# Why are the nuclear-spin weights of ¹³C₂D₂ not the product of the weights of its two pairs?

I am working on linear, centrosymmetric D–C–C–D in a $^1\Sigma_g^+$ electronic state, with the nuclear spins given as $0$ for ¹²C, $1/2$ for ¹³C and $1$ for D.

For ¹²C₂D₂ I treat the deuterons as in a homonuclear diatomic and get even : odd $J$ weights of 6 : 3. A ¹³C pair alone would give 1 : 3, so for ¹³C₂D₂ I multiply and get 6 : 9. The answer is supposed to be 15 : 21. What is wrong with multiplying? What is the general rule, and what becomes of it in excited vibrational levels, including $l$-doublets?

---

## Answer

Turning the molecule end over end exchanges all pairs at once, so the Pauli principle imposes one joint condition on them. Seven problems lead from this condition to your numbers.

**Premises and notation**

- The equilibrium geometry is linear and centrosymmetric. Pair $k$ consists of identical nuclei $k$ and $k'$, of mass $m_k$ and spin $I_k$, at $\pm a_k$ along the axis. There may be a central nucleus of spin $I_0$.
- The electronic state is $^1\Sigma_g^+$. Its wavefunction is unchanged by exchange of identical nuclei and by inversion of all coordinates, so I leave it out.
- The Hamiltonian contains no nuclear-spin terms. Vibrations are small, and states with different orders of the labelled nuclei along the chain neither overlap nor couple.
- The *weight* $g$ of a level is its number of allowed nuclear-spin states at fixed angular momentum $J$ and projection $M$. It excludes the factor $2J+1$.

The operator $P$ exchanges the positions within all pairs simultaneously, $S$ does the same to the spins, and $E^*$ inverts all positions through the centre of mass. They commute and each squares to one. Their eigenvalues, each $\pm1$, are called $\eta$, $s$ and $p$ (the parity).

### Problem 1. Which permutations restrict the states?

*Reduce the Pauli principle for all identical nuclei to a single condition.*

**Solution.** Call an ordering of the labelled nuclei along the chain a *version*. An ordering and its reverse are the same version, because a rotation connects them. Thus D₁C₁C₂D₂ and D₂C₂C₁D₁ are one version, while D₂C₁C₂D₁, in which the deuterons are exchanged and the carbons are not, is another.

Two permutations map a version onto itself: the identity and the reversal $PS$. The Pauli principle assigns the sign $(-1)^{2I_k}$ to the exchange of pair $k$, so it assigns to the reversal the sign

$$\sigma=\prod_k(-1)^{2I_k}.$$

Take a function $\Psi$ of positions and spins that is confined to one version, and sum its images under all permutations of identical nuclei, each with its Pauli sign. The part of this sum lying in the original version is $(1+\sigma PS)\Psi$. The parts in the other versions are signed copies of it, and they cannot cancel it because they do not overlap it. Physical states therefore correspond one to one to functions within a single version that obey

$$PS\,\Psi=\sigma\Psi. \tag{1}$$

Exchanging the deuterons alone fixes the amplitude in the other version. It adds neither a restriction nor a state.

### Problem 2. Count the allowed spin states

*Find the weight of a rovibrational state with $P$ eigenvalue $\eta$.*

**Solution.** The spin space of the paired nuclei has dimension

$$N=\prod_k(2I_k+1)^2.$$

For one pair, the spin exchange sends $|m,m'\rangle$ to $|m',m\rangle$. Its diagonal element is one for $m=m'$ and zero otherwise, so its trace is $2I_k+1$. The trace of a tensor product is the product of the traces, hence

$$\operatorname{Tr}S=\prod_k(2I_k+1).$$

Condition (1) reads $\eta s=\sigma$, or $s=\sigma\eta$. The projector onto spin states with this eigenvalue is $(1+\sigma\eta S)/2$, and its trace counts them:

$$g(\eta)=\frac{N+\eta\chi}{2},\qquad \chi=\prod_k(-1)^{2I_k}(2I_k+1). \tag{2}$$

A central nucleus is untouched by $S$. It multiplies every weight by $2I_0+1$ and drops out of ratios, so I omit it from here on. It remains to find $\eta$ for each level.

### Problem 3. Relate the exchange to parity and the g/u label

*Find how $P$ and $E^*$ act on the rotational and vibrational coordinates.*

**Solution.** Measure the nuclear positions $\mathbf R$ from the centre of mass, in space-fixed axes. Define the molecular axis as the unit vector $\mathbf n$ along $\sum_k m_ka_k(\mathbf R_k-\mathbf R_{k'})$, and the displacements by

$$\mathbf R_k=a_k\mathbf n+\mathbf d_k,\qquad \mathbf R_{k'}=-a_k\mathbf n+\mathbf d_{k'}.$$

Then $P$ sends $\mathbf n\to-\mathbf n$ and $\mathbf d_k\leftrightarrow\mathbf d_{k'}$, whereas $E^*$ reverses $\mathbf n$ and every displacement. Their product leaves $\mathbf n$ fixed and sends $\mathbf d_k\to-\mathbf d_{k'}$. This is the point-group inversion of the vibrating molecule, whose eigenvalue is $\kappa=+1$ for g levels and $\kappa=-1$ for u levels.

The differences $\mathbf d_k-\mathbf d_{k'}$ are therefore g. The sums $\mathbf d_k+\mathbf d_{k'}$ and the displacement of a central nucleus are u. Their scalar products with $\mathbf n$ combine into stretching coordinates $Q$, and their parts perpendicular to $\mathbf n$ combine into bending vectors $\mathbf q$. These acquire the following signs:

| Coordinate | $P$ | $E^*$ | $PE^*$ |
|---|---|---|---|
| $\mathbf n$ | $-$ | $-$ | $+$ |
| $Q_g$ | $+$ | $+$ | $+$ |
| $Q_u$ | $-$ | $+$ | $-$ |
| $\mathbf q_g$ | $-$ | $-$ | $+$ |
| $\mathbf q_u$ | $+$ | $-$ | $-$ |

Since $P=E^*(PE^*)$, every level satisfies

$$\eta=p\,\kappa. \tag{3}$$

### Problem 4. Weights in Σ⁺ levels

*Find the weights of even and odd $J$ in $\Sigma_g^+$ and $\Sigma_u^+$ vibrational levels, and their contrast.*

**Solution.** A $\Sigma^+$ vibrational function $\Phi$ is unchanged by rotations about the axis and by reflections in planes containing it. It is thus a function of the $Q$'s and of the scalar products $\mathbf q_i\cdot\mathbf q_j$, all of which are even under $E^*$. The rovibrational function is

$$\psi=\Phi\,Y_{JM}(\mathbf n).$$

The spherical harmonics obey $Y_{JM}(-\mathbf n)=(-1)^JY_{JM}(\mathbf n)$, so $p=(-1)^J$ and, by (3), $\eta=\kappa(-1)^J$. For a $\Sigma_g^+$ level, (2) gives

$$g_{\rm even}=\frac{N+\chi}{2},\qquad g_{\rm odd}=\frac{N-\chi}{2}. \tag{4}$$

For a $\Sigma_u^+$ level the two weights are interchanged. The contrast in a $\Sigma_g^+$ level is

$$\frac{g_{\rm even}-g_{\rm odd}}{g_{\rm even}+g_{\rm odd}}=\frac{\chi}{N}=\prod_k\frac{(-1)^{2I_k}}{2I_k+1}. \tag{5}$$

So the quantity that multiplies from pair to pair is the contrast. Even $J$ is favoured when the number of fermion pairs is even, and odd $J$ when it is odd. A weight vanishes when $|\chi|=N$, which requires every paired nucleus to have spin zero.

### Problem 5. Weights in Π levels

*Construct the two components of an $l$-doublet with $|l|=1$, where $l$ is the vibrational angular momentum about the axis, and find their weights.*

**Solution.** The two vibrational functions of a $\Pi$ level are the components of a vector perpendicular to the axis, $\mathbf F=\sum_i\mathbf q_i\Phi_i$, with each $\Phi_i$ a function of the kind used in Problem 4. For a single quantum of a harmonic bend, $\mathbf F$ is $\mathbf q$ times a Gaussian. By the table, $E^*$ reverses $\mathbf F$.

A rovibrational function has the form $\mathbf F\cdot\mathbf V(\mathbf n)$, where $\mathbf V$ is a tangent vector field on the unit sphere. By the Helmholtz decomposition on the sphere, such fields are spanned by $\nabla Y_{JM}$ and $\mathbf n\times\nabla Y_{JM}$, with $\nabla$ the surface gradient. This gives

$$\psi_e=\mathbf F\cdot\nabla Y_{JM},\qquad \psi_f=\mathbf F\cdot(\mathbf n\times\nabla Y_{JM}).$$

Both transform under overall rotations like $Y_{JM}$, so both have angular momentum $J$. Both fields have the squared norm $J(J+1)$, so the levels begin at $J=1$.

Under $\mathbf n\to-\mathbf n$, the field $\nabla Y_{JM}$ acquires the factor $(-1)^{J+1}$ and $\mathbf n\times\nabla Y_{JM}$ acquires $(-1)^J$. Including the sign from $\mathbf F$,

$$p=\epsilon(-1)^J,\qquad \epsilon=+1\ \text{for } e,\quad \epsilon=-1\ \text{for } f.$$

The Hamiltonian conserves parity and cannot mix these two functions, so they are the doublet components. With $\epsilon=+1$ for $\Sigma^+$ levels as well, (2) and (3) give the general rule

$$\boxed{\,g=\frac{N+\kappa\,\epsilon\,(-1)^J\chi}{2}\,} \tag{6}$$

At each $J$, one doublet component has the weight $(N+\chi)/2$ and the other has $(N-\chi)/2$. The $e$ and $f$ series alternate in opposite senses, and each doublet shares out all $N$ spin states between its components.

### Problem 6. From weights to line strengths

*Show how the weights enter an electric-dipole band that starts in a $\Sigma_g^+$ level, and how to recover their ratio from the lines.*

**Solution.** The dipole operator is a vector, is even under $P$, is odd under $E^*$ and does not act on spins. It therefore allows $|\Delta J|\le1$, conserves $\eta$ and reverses $p$. By (3) it connects g with u.

Conservation of $\eta=\kappa\epsilon(-1)^J$ then assigns $\Delta J=\pm1$ to upper levels $\Sigma_u^+$ and $\Pi_u\,e$, and $\Delta J=0$ to upper levels $\Pi_u\,f$. Both levels of a line have the same allowed spin states, so the sum over spins supplies one factor $g_J$, the weight of the lower level. All these branches alternate according to (4).

For the strengths, take a rigid rotor with energies $hcBJ(J+1)$, in thermal equilibrium at temperature $T$, including equilibrium between the spin species. For a $\Sigma_u^+\leftarrow\Sigma_g^+$ band, take the transition dipole to be a constant times $\mathbf n$. Define the strength $A_J$ as the population per lower state times the squared dipole matrix element, summed over the degenerate states of both levels.

For the line $J\to J+1$, the recurrence relation of the spherical harmonics gives

$$|\langle J+1,M|n_z|J,M\rangle|^2=\frac{(J+1)^2-M^2}{(2J+1)(2J+3)}.$$

The sum over $M$ is $(J+1)/3$, and the three Cartesian components contribute equally. Hence

$$A_J=C\,g_J\,(J+1)\,e^{-bJ(J+1)},\qquad b=\frac{hcB}{k_BT}, \tag{7}$$

where $C$ is independent of $J$.

Put $y_J=A_J/(J+1)$. Then $\ln y_J$ is $\ln g_J$ plus a quadratic in $J$. A third difference removes the quadratic, and $g_{J+2}=g_J$, so four consecutive lines give

$$\frac{g_J}{g_{J+1}}=\left(\frac{y_J\,y_{J+2}^3}{y_{J+1}^3\,y_{J+3}}\right)^{1/4}, \tag{8}$$

whatever the values of $B$ and $T$.

### Problem 7. Apply this to ¹²C₂D₂ and ¹³C₂D₂

*Find the weights for the given spins, locate the error in multiplying, and compute four consecutive line strengths.*

**Solution.** A ¹²C pair contributes a factor $1$ to both $N$ and $\chi$. A ¹³C pair contributes $4$ to $N$ and $-2$ to $\chi$, and a D pair contributes $9$ and $3$. Therefore:

- ¹²C₂D₂ has $N$ = 9 and $\chi$ = 3.
- ¹³C₂D₂ has $N$ = 36 and $\chi$ = -6.

Equation (6) gives the weights, written as even $J$ : odd $J$.

| Levels | ¹²C₂D₂ | ¹³C₂D₂ |
|---|---|---|
| $\Sigma_g^+$, $\Pi_g\,e$, $\Pi_u\,f$ | 6 : 3 | 15 : 21 |
| $\Sigma_u^+$, $\Pi_g\,f$, $\Pi_u\,e$ | 3 : 6 | 21 : 15 |

To locate the error, sort the spin states of ¹³C₂D₂ by pair. The deuterons have 6 symmetric and 3 antisymmetric states, and the carbons have 3 symmetric and 1 antisymmetric. Here $\sigma=-1$, so in a $\Sigma_g^+$ level even $J$ requires $s=-1$ and odd $J$ requires $s=+1$.

| D pair | ¹³C pair | $s$ | States | $J$ |
|---|---|---|---|---|
| symmetric | antisymmetric | $-1$ | 6 | even |
| antisymmetric | symmetric | $-1$ | 9 | even |
| symmetric | symmetric | $+1$ | 18 | odd |
| antisymmetric | antisymmetric | $+1$ | 3 | odd |

Your two products are the first two rows, and both belong to even $J$. Multiplying the diatomic weights applies the rotational sign $(-1)^J$ separately to each pair, whereas it occurs once for the joint exchange.

For the strengths, take $T$ = 300 K and a model rotor with an assumed $B$ = 0.8 cm⁻¹ for both sets of spins, so that $b$ = 0.00384. Equation (7) gives these model values of $A_J/(CN)$:

| Lower $J$ | Spins of ¹²C₂D₂ | Spins of ¹³C₂D₂ |
|---|---|---|
| 8 | 4.55 | 2.84 |
| 9 | 2.36 | 4.13 |
| 10 | 4.81 | 3.01 |
| 11 | 2.41 | 4.22 |

Applied to the two columns, (8) returns $g_{\rm even}/g_{\rm odd}$ = 2 and 0.714, independently of the assumed $B$. By (5), replacing the ¹²C pair with a ¹³C pair multiplies the contrast by $-1/2$, taking it from $1/3$ to $-1/6$. In a band starting from a $\Sigma_g^+$ level, ¹²C₂D₂ thus favours even $J$ with weights **6 : 3**, and ¹³C₂D₂ favours odd $J$ with weights **15 : 21**.

Equation (7) turns these weights into the strengths of the lines $J\to J+1$, plotted as points for the model rotor with $B$ = 0.8 cm⁻¹ at $T$ = 300 K; the curves are the envelopes obtained by holding $g_J$ at its even or odd value. The lines of ¹²C₂D₂ alternate between the outer two envelopes, with even $J$ on the upper one. Those of ¹³C₂D₂ alternate between the inner two, with odd $J$ on the upper one, because the contrast is halved and reversed.

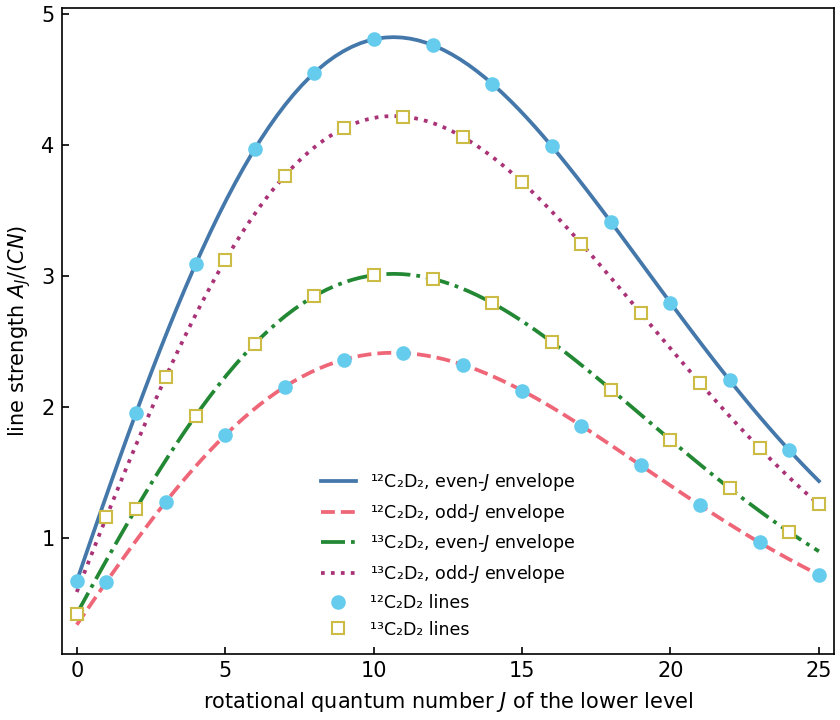

